An electron in a polar crystal pulls positive ions towards it and pushes negative ones away. Electron and distortion together are called a polaron. The distortion lowers the electron's energy, and it must also travel with the electron, which makes it heavier. It is tempting to think that if a theory gets the energy nearly right, it will get the mass nearly right too.

The figure tests this in Fröhlich's model of the polaron. The constant $\alpha$ measures how strongly electron and lattice interact, $\hbar\omega$ is one quantum of lattice vibration, and $E$ is the energy of the polaron at rest, counted from that of an electron in a rigid lattice. The masses with and without the distortion are $m_p$ and $m^*$.

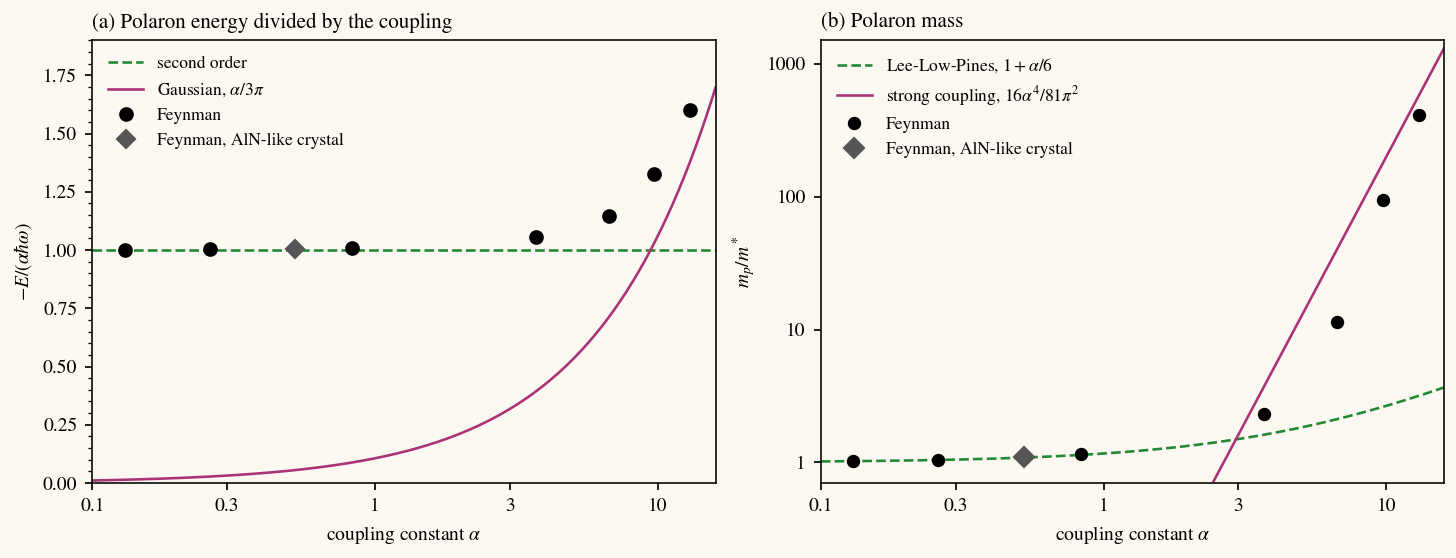

The green dashed lines assume weak coupling. The black dots come from Feynman's method, also approximate but usable at weak and strong coupling alike. Find the dot just below $\alpha = 7$ in both panels. In (a) it lies only about 15% above the dashed line. In (b) it stands at about 11, where the dashed line gives about 2: the weak-coupling mass is too small by a factor of five.

How can one theory do so well and so badly at once? For a small momentum $p$, the polaron's energy is

$$E(p) \approx E + \frac{p^2}{2m_p}.$$

Panel (a) shows only the first term, the bottom of this parabola. The mass is set by how steeply the parabola rises, and knowing the height of its lowest point doesn't tell you that. With $m_p = 11\,m^*$, the same small momentum costs only one eleventh of the energy it would cost in a rigid lattice: the parabola has become very flat.

So agreement in energy is no guarantee of agreement in mass. The grey diamond, for a model crystal resembling aluminium nitride, lies where the weak-coupling theory passes both tests.

Timing: the calculation behind this took 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
